Dear colleague,

The one-dimensional delta atom has two electrons on a line, attracted to a point nucleus and repelling each other on contact. I will take you through nine problems that give its orbital, total energy and ionisation energy in closed form at the exact-exchange level of Kohn–Sham theory. The last one sets the nuclear charge to $Z=3$, the model's analogue of Li⁺.

I use atomic units: $\hbar=m_e=1$, energies in hartree ($E_h$) and lengths in bohr ($a_0$). The electrons are nonrelativistic, the nucleus is fixed at the origin, and the Hamiltonian is

$$
H=h(x_1)+h(x_2)+\delta(x_1-x_2),\qquad h=-\frac12\frac{d^2}{dx^2}-Z\,\delta(x),\qquad Z>0 .
$$

The contact form of both interactions and the strength of the repulsion, 1 $E_h a_0$, are assumed, so every number below belongs to the model. The zero of energy has both electrons at rest, far from the nucleus and from each other.

Orbitals are normalised to one, continuous, and have a square-integrable derivative, so they vanish at infinity. Integrals without limits run over the whole line. By "exact exchange" I mean that we keep the Hartree energy and the Fock exchange energy of the Kohn–Sham determinant and set the correlation energy to zero.

## Problem 1. The cusp and the one-electron ion

*An orbital $u$ obeys $hu+v(x)u=\varepsilon u$ with a bounded potential $v$. What condition does the nucleus impose on it? Find the bound states for $v=0$.*

**Solution.** Integrate the equation from $-\eta$ to $\eta$ and let $\eta\to0$. The terms $vu$ and $\varepsilon u$ are bounded, so their integrals vanish in the limit. The kinetic term and the delta function leave

$$
u'(0^+)-u'(0^-)=-2Z\,u(0). \tag{1}
$$

For an even orbital this cusp condition reads $u'(0^+)=-Z\,u(0)$, whatever the bounded potential is.

With $v=0$ the equation away from the origin is $u''=-2\varepsilon u$. A square-integrable solution needs $\varepsilon=-k^2/2$ with $k>0$, and continuity at the origin makes it proportional to $e^{-k|x|}$. Condition (1) gives $k=Z$. The one-electron ion therefore has a single bound state,

$$
u_0(x)=\sqrt Z\,e^{-Z|x|},\qquad E_1=-\frac{Z^2}{2}. \tag{2}
$$

An ion in this state, with a second electron at rest far away, has the energy $E_1$. That is the reference against which we will judge whether two electrons are bound.

## Problem 2. Hartree and exchange energies for a contact repulsion

*Take a determinant of orbitals $\varphi_{i\sigma}$, each of definite spin $\sigma=\uparrow,\downarrow$. Express the sum of its Hartree and exchange energies through the spin densities, and find the corresponding potential.*

**Solution.** Define the density matrix of each spin by a sum over its occupied orbitals,

$$
\gamma_\sigma(x,x')=\sum_i\varphi_{i\sigma}(x)\,\varphi_{i\sigma}^*(x').
$$

Its diagonal is the spin density $n_\sigma(x)$, and the total density is $n=n_\uparrow+n_\downarrow$. The Hartree energy is

$$
E_{\rm H}=\frac12\iint n(x)\,n(x')\,\delta(x-x')\,dx\,dx'=\frac12\int(n_\uparrow+n_\downarrow)^2\,dx .
$$

In the Fock exchange energy the delta function picks out the diagonal of the density matrix:

$$
E_{\rm x}=-\frac12\sum_\sigma\iint|\gamma_\sigma(x,x')|^2\,\delta(x-x')\,dx\,dx'=-\frac12\int(n_\uparrow^2+n_\downarrow^2)\,dx .
$$

When you add the two, the squares cancel and the cross term remains:

$$
E_{\rm Hx}=E_{\rm H}+E_{\rm x}=\int n_\uparrow(x)\,n_\downarrow(x)\,dx. \tag{3}
$$

Electrons of equal spin thus contribute no repulsion energy to each other. For a single electron one spin density is zero, so $E_{\rm Hx}=0$ and (2) is also the exact-exchange solution of the ion.

Since (3) is an explicit functional of the spin densities, its derivatives give the Kohn–Sham potentials directly: $v_{{\rm Hx},\uparrow}=n_\downarrow$ and $v_{{\rm Hx},\downarrow}=n_\uparrow$. Each electron moves in a repulsive potential equal to the density of the opposite spin.

## Problem 3. The Kohn–Sham equation of the singlet

*Put both electrons, with opposite spins, into one spatial orbital $\varphi$. Write down the total energy, derive the equation for $\varphi$, and relate its eigenvalue to the energy.*

**Solution.** The common orbital is a premise of everything that follows: our solution is spin-restricted. We may take $\varphi$ real, because replacing an orbital by its modulus leaves the density unchanged and does not raise the kinetic energy. With $n_\uparrow=n_\downarrow=\varphi^2$, the energy is the sum of a kinetic term $T$, a nuclear term $V$ and the repulsion $U=E_{\rm Hx}$:

$$
E[\varphi]=T+V+U=\int\varphi'^2\,dx-2Z\,\varphi(0)^2+\int\varphi^4\,dx. \tag{4}
$$

The factor $\tfrac12$ of the kinetic operator has cancelled against the two electrons. The separate Hartree and exchange parts are $E_{\rm H}=2U$ and $E_{\rm x}=-U$.

Expression (4) is also the expectation value of $H$ in the state $\varphi(x_1)\varphi(x_2)$ times the spin singlet. Minimising it is therefore the restricted Hartree–Fock problem as well. By the variational principle, each value of (4) is an upper bound on the ground-state energy of $H$.

Now make $E[\varphi]-2\varepsilon\int\varphi^2dx$ stationary, with $2\varepsilon$ as the Lagrange multiplier of the normalisation. The variation gives $-2\varphi''-4Z\delta(x)\varphi+4\varphi^3=4\varepsilon\varphi$, that is,

$$
-\frac12\varphi''-Z\,\delta(x)\,\varphi+\varphi^3=\varepsilon\,\varphi. \tag{5}
$$

This is the Kohn–Sham equation with the potential $v_{\rm Hx}=\varphi^2$ of Problem 2. Multiply it by $\varphi$ and integrate, writing $\langle h\rangle=(T+V)/2$ for the expectation value of $h$ in the orbital. You obtain

$$
\varepsilon=\langle h\rangle+U,\qquad E=2\langle h\rangle+U=2\varepsilon-U. \tag{6}
$$

The sum of the two eigenvalues counts the repulsion twice, which is why $U$ is subtracted once.

## Problem 4. The shape of the orbital

*Solve (5) away from the nucleus for a negative eigenvalue, $\varepsilon=-\kappa^2/2$ with $\kappa>0$.*

**Solution.** For $x\ne0$ the equation is $\varphi''=2\varphi^3+\kappa^2\varphi$. Multiplying by $2\varphi'$ and integrating once gives $\varphi'^2=\varphi^4+\kappa^2\varphi^2+C$. At infinity $\varphi$ vanishes, so $\varphi'^2$ tends to $C$, and a square-integrable derivative requires $C=0$. On each half-line, then,

$$
\varphi'^2=\varphi^2\left(\varphi^2+\kappa^2\right). \tag{7}
$$

If $\varphi$ vanished at some point, (7) would make its slope vanish there too. By the uniqueness theorem for ordinary differential equations it would vanish on that whole half-line, and by continuity at the origin on the other one as well. A normalised solution therefore has no zero, and we choose it positive.

By (7) its slope has no zero either, and decay at infinity fixes the sign: $\varphi'=-\varphi\sqrt{\varphi^2+\kappa^2}$ for $x>0$. Substitute $\varphi=\kappa/\sinh s$ with $s>0$. The square root becomes $\kappa\coth s$, while the derivative becomes $\varphi'=-\varphi\,s'\coth s$. The equation reduces to $s'=\kappa$, so $s$ is linear in $x$.

The same argument holds for $x<0$ with $x$ replaced by $-x$. Because $\sinh$ is monotonic, continuity at the origin makes the two integration constants equal. The orbital is thus even:

$$
\varphi(x)=\frac{\kappa}{\sinh(\kappa|x|+x_0)},\qquad x_0>0. \tag{8}
$$

The constant $x_0$ is a pure number, and its positivity keeps the orbital finite.

## Problem 5. The two constants and the eigenvalue

*Fix $\kappa$ and $x_0$ from the cusp and the normalisation. For which $Z$ does the solution exist?*

**Solution.** For $x>0$ introduce the local decay rate

$$
w(x)=-\frac{\varphi'}{\varphi}=\kappa\coth(\kappa x+x_0).
$$

The identities $\coth^2s=1+1/\sinh^2s$ and $d(\coth s)/ds=-1/\sinh^2s$ give

$$
w^2=\varphi^2+\kappa^2,\qquad w'=-\varphi^2. \tag{9}
$$

The potential $\varphi^2$ is bounded, so the cusp condition (1) applies and says $w(0)=Z$. Far from the nucleus $w$ tends to $\kappa$. Since $\varphi^2dx=-dw$ on the positive half-line and the orbital is even, any function $G$ of the decay rate satisfies

$$
\int\varphi^2\,G\big(w(|x|)\big)\,dx=2\int_\kappa^Z G(w)\,dw. \tag{10}
$$

With $G=1$ the normalisation becomes $2(Z-\kappa)=1$. Together with the cusp condition this yields

$$
\kappa=Z-\frac12,\qquad \coth x_0=\frac Z\kappa,\qquad \varepsilon=-\frac12\left(Z-\frac12\right)^2. \tag{11}
$$

Inverting the hyperbolic cotangent, and using (9) at the origin, you find

$$
x_0=\frac12\ln\frac{Z+\kappa}{Z-\kappa}=\frac12\ln(4Z-1),\qquad \varphi(0)^2=Z^2-\kappa^2=Z-\frac14. \tag{12}
$$

The requirement $\kappa>0$ means $Z>\tfrac12$, and then $x_0$ is positive as needed. A normalised solution with negative eigenvalue therefore exists if and only if $Z>\tfrac12$, which I assume from here on.

Integrating the second relation in (9) shows you how the screening builds up:

$$
w(x)=Z-\int_0^x\varphi(y)^2\,dy. \tag{13}
$$

The decay rate at $x$ is the nuclear charge minus the part of the other electron that lies between the nucleus and $x$. Half of that electron lies on each side, so the rate falls from $Z$ to $Z-\tfrac12$.

## Problem 6. The total energy

*Evaluate the three terms of (4). Check their sum against the eigenvalue and against the virial relation.*

**Solution.** Since $\varphi'^2=w^2\varphi^2$, the kinetic energy follows from (10) with $G=w^2$:

$$
T=\frac23\left(Z^3-\kappa^3\right)=Z^2-\frac Z2+\frac1{12}.
$$

The nuclear attraction follows from (12):

$$
V=-2Z\left(Z-\frac14\right)=-2Z^2+\frac Z2 .
$$

For the repulsion, (9) lets us write one factor $\varphi^2$ as $w^2-\kappa^2$, and (10) gives

$$
U=2\int_\kappa^Z(w^2-\kappa^2)\,dw=\frac23(Z-\kappa)^2(Z+2\kappa)=\frac Z2-\frac16 .
$$

Adding the three terms, we have the exact-exchange energy of the delta atom:

$$
\boxed{E=-Z^2+\frac Z2-\frac1{12}} \tag{14}
$$

For the first check, (6) gives $E=-(Z-\tfrac12)^2-\tfrac Z2+\tfrac16$, which expands to (14).

For the second, replace $\varphi(x)$ by the normalised orbital $\sqrt\lambda\,\varphi(\lambda x)$. The kinetic energy scales as $\lambda^2$ and both contact terms scale as $\lambda$, so the energy becomes $\lambda^2T+\lambda(V+U)$. Stationarity at $\lambda=1$ requires $2T+V+U=0$, or equivalently $E=-T$. Our expressions for $T$ and $E$ satisfy this.

## Problem 7. The stationary point is the minimum

*Show that no normalised real orbital $f$ gives (4) a value below (14). Compare with the best simple exponential.*

**Solution.** Guided by (13), build from the trial orbital the function

$$
W(x)=Z\,\mathrm{sgn}\,x-\int_0^x f(y)^2\,dy,\qquad W'=2Z\,\delta(x)-f^2 .
$$

Expand the integral of $(f'+Wf)^2$. Its cross term is $\int W\,(f^2)'\,dx$, and integration by parts turns it into $-\int W'f^2dx=-2Zf(0)^2+\int f^4dx$. There is no boundary term, because $W$ is bounded and $f$ vanishes at infinity. The cross term thus reproduces both contact terms of (4), and

$$
\int(f'+Wf)^2\,dx=E[f]+\int W^2f^2\,dx .
$$

Let $p=\tfrac12+\Delta$ and $q=\tfrac12-\Delta$ be the probabilities of finding the electron to the right and to the left of the nucleus. On either side use as the integration variable the probability $m$ enclosed between the nucleus and $x$. Then $W^2=(Z-m)^2$, and

$$
\int W^2f^2\,dx=\int_0^p(Z-m)^2\,dm+\int_0^q(Z-m)^2\,dm=Z^2-Z(p^2+q^2)+\frac{p^3+q^3}{3}.
$$

Inserting $p^2+q^2=\tfrac12+2\Delta^2$ and $p^3+q^3=\tfrac14+3\Delta^2$ gives

$$
E[f]=-Z^2+\frac Z2-\frac1{12}+(2Z-1)\,\Delta^2+\int(f'+Wf)^2\,dx. \tag{15}
$$

For $Z>\tfrac12$ neither of the last two terms can be negative. Both vanish for the orbital (8): it is even, so $\Delta=0$, and by (13) its $W$ equals $-\varphi'/\varphi$ on both sides. Hence (14) is the global minimum among spin-restricted determinants.

For the exponential $f=\sqrt\zeta\,e^{-\zeta|x|}$, formula (4) gives $E[f]=\zeta^2-2Z\zeta+\zeta/2$. This is lowest at $\zeta=Z-\tfrac14$, where it equals $-Z^2+\tfrac Z2-\tfrac1{16}$. The best constant decay rate lies midway between the two limits of $w$, and its energy lies above (14) by $\tfrac1{48}$ hartree, independently of $Z$.

## Problem 8. Binding and the meaning of the eigenvalue

*For which $Z$ does the energy (14) lie below that of the ion? How is the ionisation energy related to $-\varepsilon$?*

**Solution.** Define the ionisation energy as the difference of total energies, $I=E_1-E$, so that binding means $I>0$. From (2), (11) and (14),

$$
I=\frac{Z^2}{2}-\frac Z2+\frac1{12}=\frac12\left(Z-\frac12\right)^2-\frac1{24}=-\varepsilon-\frac1{24}. \tag{16}
$$

The zeros of $I$ lie at $Z=\tfrac12\pm1/(2\sqrt3)$. The lower one is outside the range $Z>\tfrac12$ in which our orbital exists. The exact-exchange atom is therefore bound relative to $-Z^2/2$ for

$$
Z>Z_c=\frac12+\frac1{2\sqrt3}, \tag{17}
$$

and numerically $Z_c$ = 0.789. For $\tfrac12<Z<Z_c$ the orbital is normalisable and its eigenvalue is negative, yet the total energy lies above that of the ion plus a free electron. A negative eigenvalue by itself does not establish binding.

Equation (16) separates the two criteria, as you can see from the plot of $-\varepsilon$ and $I$ against the nuclear charge between $Z=\tfrac12$ and $Z=1$. The curve of $I$ runs $\tfrac1{24}$ hartree below that of $-\varepsilon$ throughout. So while $-\varepsilon$ is positive as soon as $Z$ exceeds $\tfrac12$, the ionisation energy crosses zero only at $Z_c$ = 0.789.

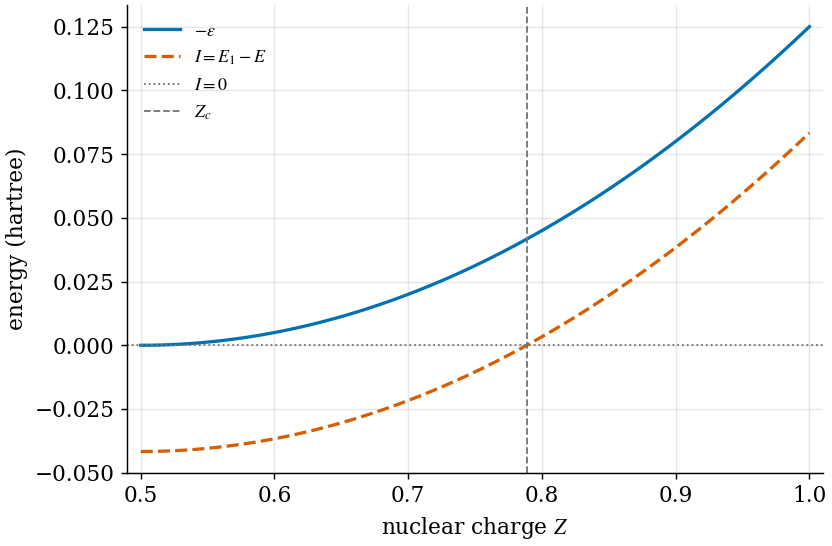

To see where the $\tfrac1{24}$ comes from, remove one electron while holding the other frozen in $\varphi$. The remaining energy is $\langle h\rangle$, and by (6) the cost is $\langle h\rangle-E=-\varepsilon$; this is Koopmans' theorem for our model. Problem 6 gives

$$
\langle h\rangle=\frac{T+V}{2}=-\frac{Z^2}{2}+\frac1{24}. \tag{18}
$$

The frozen electron lies $\tfrac1{24}$ hartree above the ground state of the ion. That is the relaxation energy released when $\varphi$ contracts to $u_0$, and it is the same for every $Z>\tfrac12$.

Finally, (14) is an upper bound on the ground-state energy of $H$, whereas (2) is the ion's ground-state energy itself. So $I$ is a lower bound on the ionisation energy of the fully interacting model. For that model (17) is a sufficient condition for binding; our argument does not make it a necessary one.

## Problem 9. The analogue of Li⁺

*Set $Z=3$, so that the model shares its nuclear charge and its number of electrons with Li⁺. (a) Find the orbital and the distance from the nucleus within which an electron is found with probability one half. (b) Find the energies and decide whether the second electron is bound. (c) Suppose one electron is removed suddenly, meaning that the other has no time to leave $\varphi$. With what probability is the remaining electron found in the bound state of the ion?*

**Solution.** (a) Equations (11) and (12) give $\kappa$ = 2.5 per bohr and $x_0$ = 1.199, which fix the orbital (8). The density at the nucleus is $n(0)=2\varphi(0)^2$ = 5.5 per bohr.

By (9), the probability of finding a given electron farther than $r$ from the nucleus is

$$
P(r)=2\,[\,w(r)-\kappa\,]=\frac{4\kappa}{(4Z-1)\,e^{2\kappa r}-1}.
$$

Setting this to one half gives

$$
r_{1/2}=\frac1{2Z-1}\ln\frac{8Z-3}{4Z-1},
$$

which is 0.129 bohr, or 0.0684 Å. For the one-electron ion the corresponding probability is $e^{-2Zr}$, and the distance is $\ln2/(2Z)$, or 0.116 bohr. The repulsion thus enlarges this distance by 12 percent.

(b) The formulas of Problems 3 to 8 give these energies.

| Quantity | In hartree | In eV |
|---|---|---|
| Kinetic energy $T$ | 7.5833 | 206.35 |
| Nuclear attraction $V$ | -16.5000 | -448.99 |
| Hartree energy $E_{\rm H}=2U$ | 2.6667 | 72.56 |
| Exchange energy $E_{\rm x}=-U$ | -1.3333 | -36.28 |
| Total energy $E$ | -7.5833 | -206.35 |
| Energy of the ion $E_1$ | -4.5000 | -122.45 |
| Eigenvalue $\varepsilon$ | -3.1250 | -85.04 |
| Ionisation energy $I$ | 3.0833 | 83.90 |

The first four rows add up to the fifth. Since $Z=3$ exceeds $Z_c$, the second electron is bound, and the fully interacting model has an ionisation energy no smaller than the entry in the last row. If you took $-\varepsilon$ for the exact-exchange ionisation energy, you would overshoot $I$ by 1.13 eV, or 1.35 percent.

(c) The probability is $S^2$, where $S=\int u_0\,\varphi\,dx$ is the overlap of the two orbitals. Expand $1/\sinh s=2\sum_{j\ge0}e^{-(2j+1)s}$, which converges for $s>0$. All terms are positive, so we may integrate them one by one. With $e^{-2x_0}=1/(4Z-1)$ the result is

$$
S=4\kappa\sqrt Z\,\sum_{j=0}^\infty\frac{(4Z-1)^{-(j+1/2)}}{Z+(2j+1)\,\kappa}.
$$

At $Z=3$ this gives $S^2$ = 0.9954. The ion has a single bound state by Problem 1, so in the remaining 0.46 percent of sudden removals the second electron leaves as well. Averaged over both outcomes, the electron left behind has, by (18), an energy 1.13 eV above the ground state of the ion. This accounts for the whole difference between the frozen-orbital removal energy of 85.04 eV and the ionisation energy of 83.90 eV in the model analogue of Li⁺.